Oxygen relaxation of a film with finite surface exchange

1. Premises and conventions

A flat oxide film of thickness a lies on a substrate. The coordinate x runs from the substrate interface at x = 0 to the free surface at x = a. The oxygen concentration c(x,t), in atoms per volume, depends on depth and time alone. At t = 0 the film is uniform with concentration c₀, and the oxygen pressure of the gas is stepped to a new constant value. The concentration in equilibrium with the new gas is c_eq ≠ c₀. Five premises define the problem.

(i) Oxygen ions and electronic carriers move together so that the film stays neutral. Their joint motion gives the oxygen flux J = −D ∂c/∂x, counted positive towards increasing x. D > 0 is the chemical diffusion coefficient.

(ii) The step is small enough that D is taken as constant, and the thickness a is taken as fixed.

(iii) The substrate neither takes up nor supplies oxygen, so J = 0 at x = 0.

(iv) The net rate r at which oxygen enters through unit area of the surface is a smooth function of the surface concentration c(a,t) at the new gas pressure. It vanishes at c_eq. Its expansion about c_eq is kept to first order:

r = k [c_eq − c(a,t)], with k = −dr/dc at c_eq, k > 0.

The exchange coefficient k has the dimension of a velocity.

(v) No oxygen is created or destroyed inside the film.

The quantity sought is the fractional uptake U(t), the amount of oxygen gained up to time t divided by the amount gained at full equilibration:

U(t) = [∫₀ᵃ c(x,t) dx − c₀ a] / [(c_eq − c₀) a].

If c_eq < c₀, numerator and denominator both change sign, and the same U describes the release of oxygen.

2. The scaled problem

Conservation of oxygen, ∂c/∂t = −∂J/∂x, combined with premises (i) and (ii) gives

∂c/∂t = D ∂²c/∂x².

The flux leaving through the free surface is J(a,t) = −r, hence

D ∂c/∂x = k (c_eq − c) at x = a.

Define the scaled variables

y = x/a, θ = D t/a², L = k a/D, u = (c − c_eq)/(c₀ − c_eq).

The function u starts at 1 and is zero at equilibrium. Substitution gives

∂u/∂θ = ∂²u/∂y² for 0 < y < 1,
∂u/∂y = 0 at y = 0,
∂u/∂y + L u = 0 at y = 1,
u = 1 at θ = 0.

Since c = c_eq + (c₀ − c_eq) u, the uptake becomes

U = 1 − ∫₀¹ u dy.

The problem has at most one solution. The difference w of two solutions obeys the same equation and boundary conditions and starts from zero. Multiplying its equation by w and integrating by parts gives

½ d/dθ ∫₀¹ w² dy = −∫₀¹ (∂w/∂y)² dy − L w(1,θ)² ≤ 0.

The integral of w² starts at zero, cannot grow and cannot be negative. Therefore w = 0.

3. The decaying modes

A product v(y) exp(−μθ) satisfies the diffusion equation and the boundary conditions if

v″ + μ v = 0, v′(0) = 0, v′(1) + L v(1) = 0.

Multiplying the equation by v and integrating by parts gives

μ ∫₀¹ v² dy = ∫₀¹ v′² dy + L v(1)².

The right side is not negative. It vanishes if v is constant and v(1) = 0, which means v = 0. Every mode therefore has μ > 0, and one may write μ = b² with b > 0.

The condition at y = 0 selects v = cos(by), up to a factor. The condition at y = 1 then reads

−b sin b + L cos b = 0.

Here cos b cannot vanish, because sin b would then have to vanish too. Division by cos b gives

b tan b = L.

On each interval from nπ to nπ + π/2, with n = 0, 1, 2, …, the function b tan b rises continuously and strictly from 0 to infinity. Each such interval thus holds one root bₙ. On the remaining intervals, from nπ + π/2 to (n+1)π, the tangent is negative or zero and there is no root. The roots are therefore ordered as b₀ < b₁ < b₂ < ….

Let vₙ = cos(bₙy). For m ≠ n, two integrations by parts give

(bₘ² − bₙ²) ∫₀¹ vₘ vₙ dy = [vₘ vₙ′ − vₙ vₘ′] taken from y = 0 to y = 1.

At y = 0 both derivatives vanish. At y = 1 the bracket equals −L vₘ vₙ + L vₙ vₘ = 0. The modes are orthogonal. They are the eigenfunctions of a regular Sturm–Liouville problem, so by the theorem of that name they form a complete set for square-integrable functions on 0 < y < 1.

4. Weights of the modes

Two integrals are needed. The mean of a mode is

sₙ = ∫₀¹ cos(bₙy) dy = sin bₙ / bₙ.

Its squared norm is

Nₙ = ∫₀¹ cos²(bₙy) dy = ½ + sin(2bₙ)/(4bₙ) = ½ [1 + sin bₙ cos bₙ / bₙ].

The root equation tan bₙ = L/bₙ removes the trigonometric functions:

sin² bₙ = tan² bₙ/(1 + tan² bₙ) = L²/(bₙ² + L²),
sin bₙ cos bₙ = tan bₙ/(1 + tan² bₙ) = L bₙ/(bₙ² + L²).

The second relation turns the norm into

Nₙ = (bₙ² + L² + L) / [2 (bₙ² + L²)].

The initial value u = 1 has the expansion coefficients sₙ/Nₙ. Hence

u(y,θ) = Σ (sₙ/Nₙ) cos(bₙy) exp(−bₙ²θ), summed over n = 0, 1, 2, ….

For θ bounded below by any positive number, the exponentials make this series and its termwise derivatives converge uniformly. It therefore satisfies the diffusion equation and both boundary conditions. As θ → 0 it tends to 1 in the mean-square sense, because the modes are complete.

Averaging over y multiplies each term by another factor sₙ. The weight of mode n in the mean of u is therefore

Aₙ = sₙ²/Nₙ = [L²/(bₙ²(bₙ² + L²))] · [2(bₙ² + L²)/(bₙ² + L² + L)]
= 2L² / [bₙ² (bₙ² + L² + L)].

5. The uptake

Restoring the physical time gives the result:

U(t) = 1 − Σ 2L² exp(−bₙ² D t/a²) / [bₙ² (bₙ² + L² + L)],
with bₙ tan bₙ = L = k a/D, summed over all positive roots.

Here a is the full film thickness, and exchange takes place at one face.

Parseval's relation for the constant function 1 gives Σ Aₙ = ∫₀¹ 1² dy = 1. The uptake therefore starts from U(0) = 0. All weights are positive, so U rises steadily, and it tends to 1 at long times.

The result also respects the oxygen balance at the surface. Integrating the diffusion equation over y gives dU/dθ = L u(1,θ). In the series, the left side has the terms bₙ² Aₙ exp(−bₙ²θ), and the right side has L (sₙ/Nₙ) cos bₙ exp(−bₙ²θ). They agree term by term, because L cos bₙ = bₙ sin bₙ = bₙ² sₙ.

6. The mean relaxation time

Define the mean relaxation time as the area above the uptake curve:

t̄ = ∫₀^∞ [1 − U(t)] dt = (a²/D) Σ Aₙ/bₙ².

The sum has a closed form. Let W(y) solve −W″ = 1 with the same boundary conditions, W′(0) = 0 and W′(1) + L W(1) = 0. One integration gives W′ = −y. The condition at y = 1 then gives W(1) = 1/L, so

W = 1/L + (1 − y²)/2.

Because W and vₙ obey the same boundary conditions, the boundary terms cancel in two integrations by parts:

bₙ² ∫₀¹ W vₙ dy = −∫₀¹ W vₙ″ dy = −∫₀¹ W″ vₙ dy = sₙ.

Parseval's relation for the product of W and 1 now gives

∫₀¹ W dy = Σ (sₙ/bₙ²)(sₙ/Nₙ) = Σ Aₙ/bₙ².

Direct integration of W gives 1/L + 1/3. Therefore

t̄ = a/k + a²/(3D).

The surface and the interior contribute additively to this time. If a measured t̄ is converted into an apparent exchange coefficient k_app = a/t̄, then

k_app = k/(1 + L/3).

7. Small L: control by the surface

Write T = k t/a. Since L D/a² = k/a, one has T = Lθ. Let s = b₀²/L, so that the slowest term decays as exp(−sT).

The first root lies between 0 and π/2, where tan b₀ > b₀. Hence b₀² < b₀ tan b₀ = L, and s < 1. The root equation also gives s = b₀/tan b₀ = (b₀/sin b₀) cos b₀. With b₀ > sin b₀ and cos b₀ ≥ 1 − b₀²/2, this yields

1 − L/2 < s < 1.

Inserting b₀² < L in the denominator of A₀ gives

A₀ > 2L²/[L(2L + L²)] = 2/(2 + L), so 1 − A₀ < L/(2 + L).

Let Q be the sum of all terms with n ≥ 1. Their weights add up to 1 − A₀ and each decays faster than the first term, so 0 ≤ Q ≤ (1 − A₀) exp(−sT). The deviation from a single exponential is

U − [1 − exp(−T)] = −[exp(−sT) − exp(−T)] + [(1 − A₀) exp(−sT) − Q].

The second bracket lies between 0 and 1 − A₀. The first bracket is

exp(−sT) − exp(−T) = ∫ₛ¹ T exp(−qT) dq.

For fixed q the integrand has its maximum 1/(eq) at T = 1/q, and 1/(eq) ≤ 1/(es). The first bracket therefore lies between 0 and (1 − s)/(es). With s > 1 − L/2 and L < 2, the two estimates combine to

−L/[e(2 − L)] ≤ U(t) − [1 − exp(−k t/a)] ≤ L/(2 + L) for all t ≥ 0.

Both bounds vanish as L → 0. The uptake thus tends, uniformly in T, to

U(t) → 1 − exp(−k t/a).

In this limit the relaxation measures k and carries no information on D.

The next order in L restores the diffusion term. The expansion b cot b = 1 − b²/3 + O(b⁴), together with b₀ cot b₀ = b₀²/L, gives

1/b₀² = 1/L + 1/3 + O(L), or b₀² = L − L²/3 + O(L³).

The denominator of A₀ becomes

(L − L²/3)(2L + 2L²/3) + O(L⁴) = 2L² + O(L⁴),

because the terms in L³ cancel. Hence A₀ = 1 + O(L²), and Q = O(L²) as well. At fixed T,

U(t) = 1 − exp(−t/t̄) + O(L²), with t̄ = a/k + a²/(3D).

8. Large L: control by diffusion

At fixed θ let L → ∞. For each n, tan bₙ = L/bₙ grows without bound because bₙ < nπ + π/2. Hence bₙ → (n + ½)π and Aₙ → 2/bₙ². For n ≥ 1 the weights obey Aₙ < 2/bₙ² < 2/(nπ)², a summable bound independent of L, so the limit may be taken term by term:

U(t) → 1 − Σ {8/[(2n + 1)²π²]} exp[−(2n + 1)²π² D t/(4a²)].

In this limit k has dropped out.

9. Illustration: a CeO₂ film on sapphire

Consider a CeO₂ film of thickness a = 200 nm on sapphire, with the sapphire taken as impermeable to oxygen. The model uses an assumed chemical diffusion coefficient D = 10⁻¹⁰ cm²/s and an assumed exchange coefficient k = 10⁻⁶ cm/s. All times and uptakes below are results of this model.

The controlling ratio is L = k a/D = 0.200. The first three roots of b tan b = L are

b₀ = 0.4328, b₁ = 3.204, b₂ = 6.315.

Their weights are

A₀ = 0.99919, A₁ = 7.42 × 10⁻⁴, A₂ = 5.00 × 10⁻⁵.

The omitted terms can be bounded. From the weight formula and bₙ > nπ, Aₙ < 2L²/bₙ⁴ < 2L²/(nπ)⁴. The sum of 1/n⁴ from n = 3 onwards is less than ∫₂^∞ z⁻⁴ dz = 1/24. The omitted terms therefore add up to less than L²/(12π⁴) = 3.4 × 10⁻⁵ at any time.

The two parts of the mean relaxation time are a/k = 20 s and a²/(3D) = 1.33 s. Together they give t̄ = 21.3 s. The apparent exchange coefficient a/t̄ is 9.38 × 10⁻⁷ cm/s.

The mean relaxation time follows the surface part a/k in thin films and steepens towards the diffusion part a²/(3D) in thick ones. The two parts are equal at a = 3D/k = 3000 nm, well above the thickness of the film considered here. The curves show t̄ and its two parts against the film thickness, with D = 10⁻¹⁰ cm²/s and k = 10⁻⁶ cm/s held fixed.

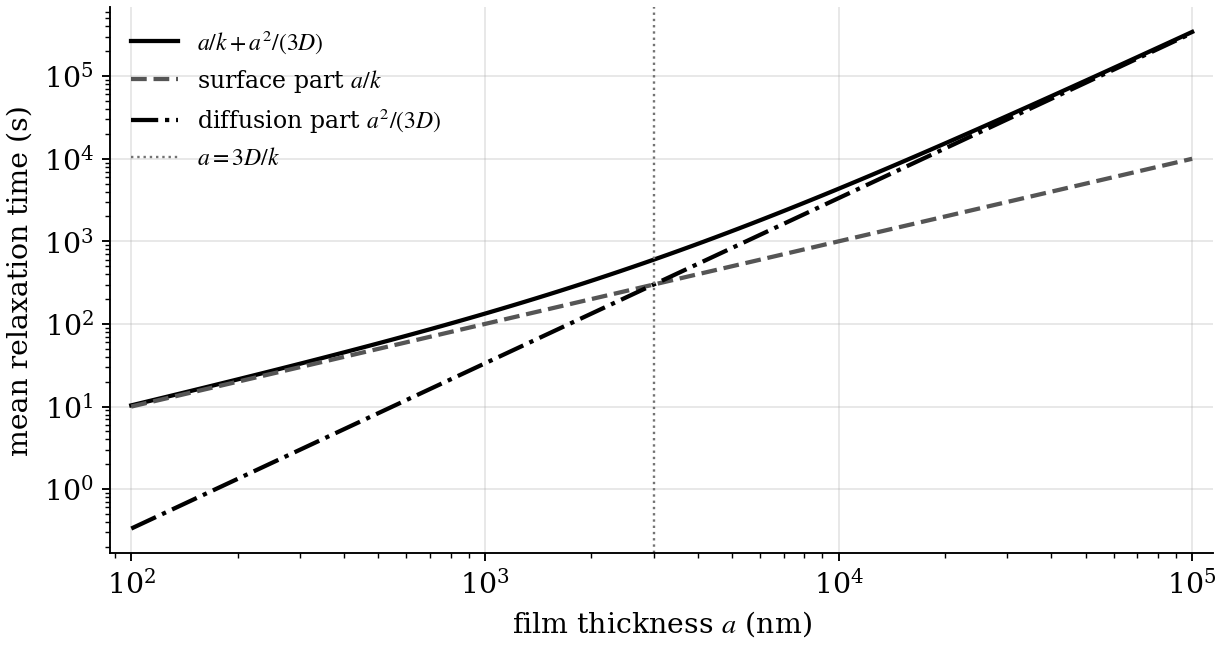

The table compares the series with the surface-controlled limit and with the exponential that contains t̄.

t (s) | U, series | 1 − exp(−k t/a) | 1 − exp(−t/t̄)
10 | 0.3745 | 0.3935 | 0.3742
20 | 0.6084 | 0.6321 | 0.6084
40 | 0.8465 | 0.8647 | 0.8466

At all three times the surface-controlled limit overstates the uptake, by less than the derived bound L/[e(2 − L)] = 0.0409. The exponential with t̄ lies closer to the series at each of these times.

The fractional uptake converts into a number of atoms once the size of the step is set. Let the step raise the oxygen content by an assumed 0.01 atoms per formula unit. The cubic fluorite cell holds four formula units. Its edge is ℓ = 5.411 Å (compiled value, Stimac 2024), taken to apply to the film. The concentration step is then

c_eq − c₀ = 4 × 0.01/ℓ³ = 2.52 × 10²⁰ cm⁻³.

Full equilibration adds (c_eq − c₀) a = 5.05 × 10¹⁵ oxygen atoms per cm² of film. After 20 s the series gives an uptake of 3.07 × 10¹⁵ atoms per cm², which is 60.8 percent of the final amount.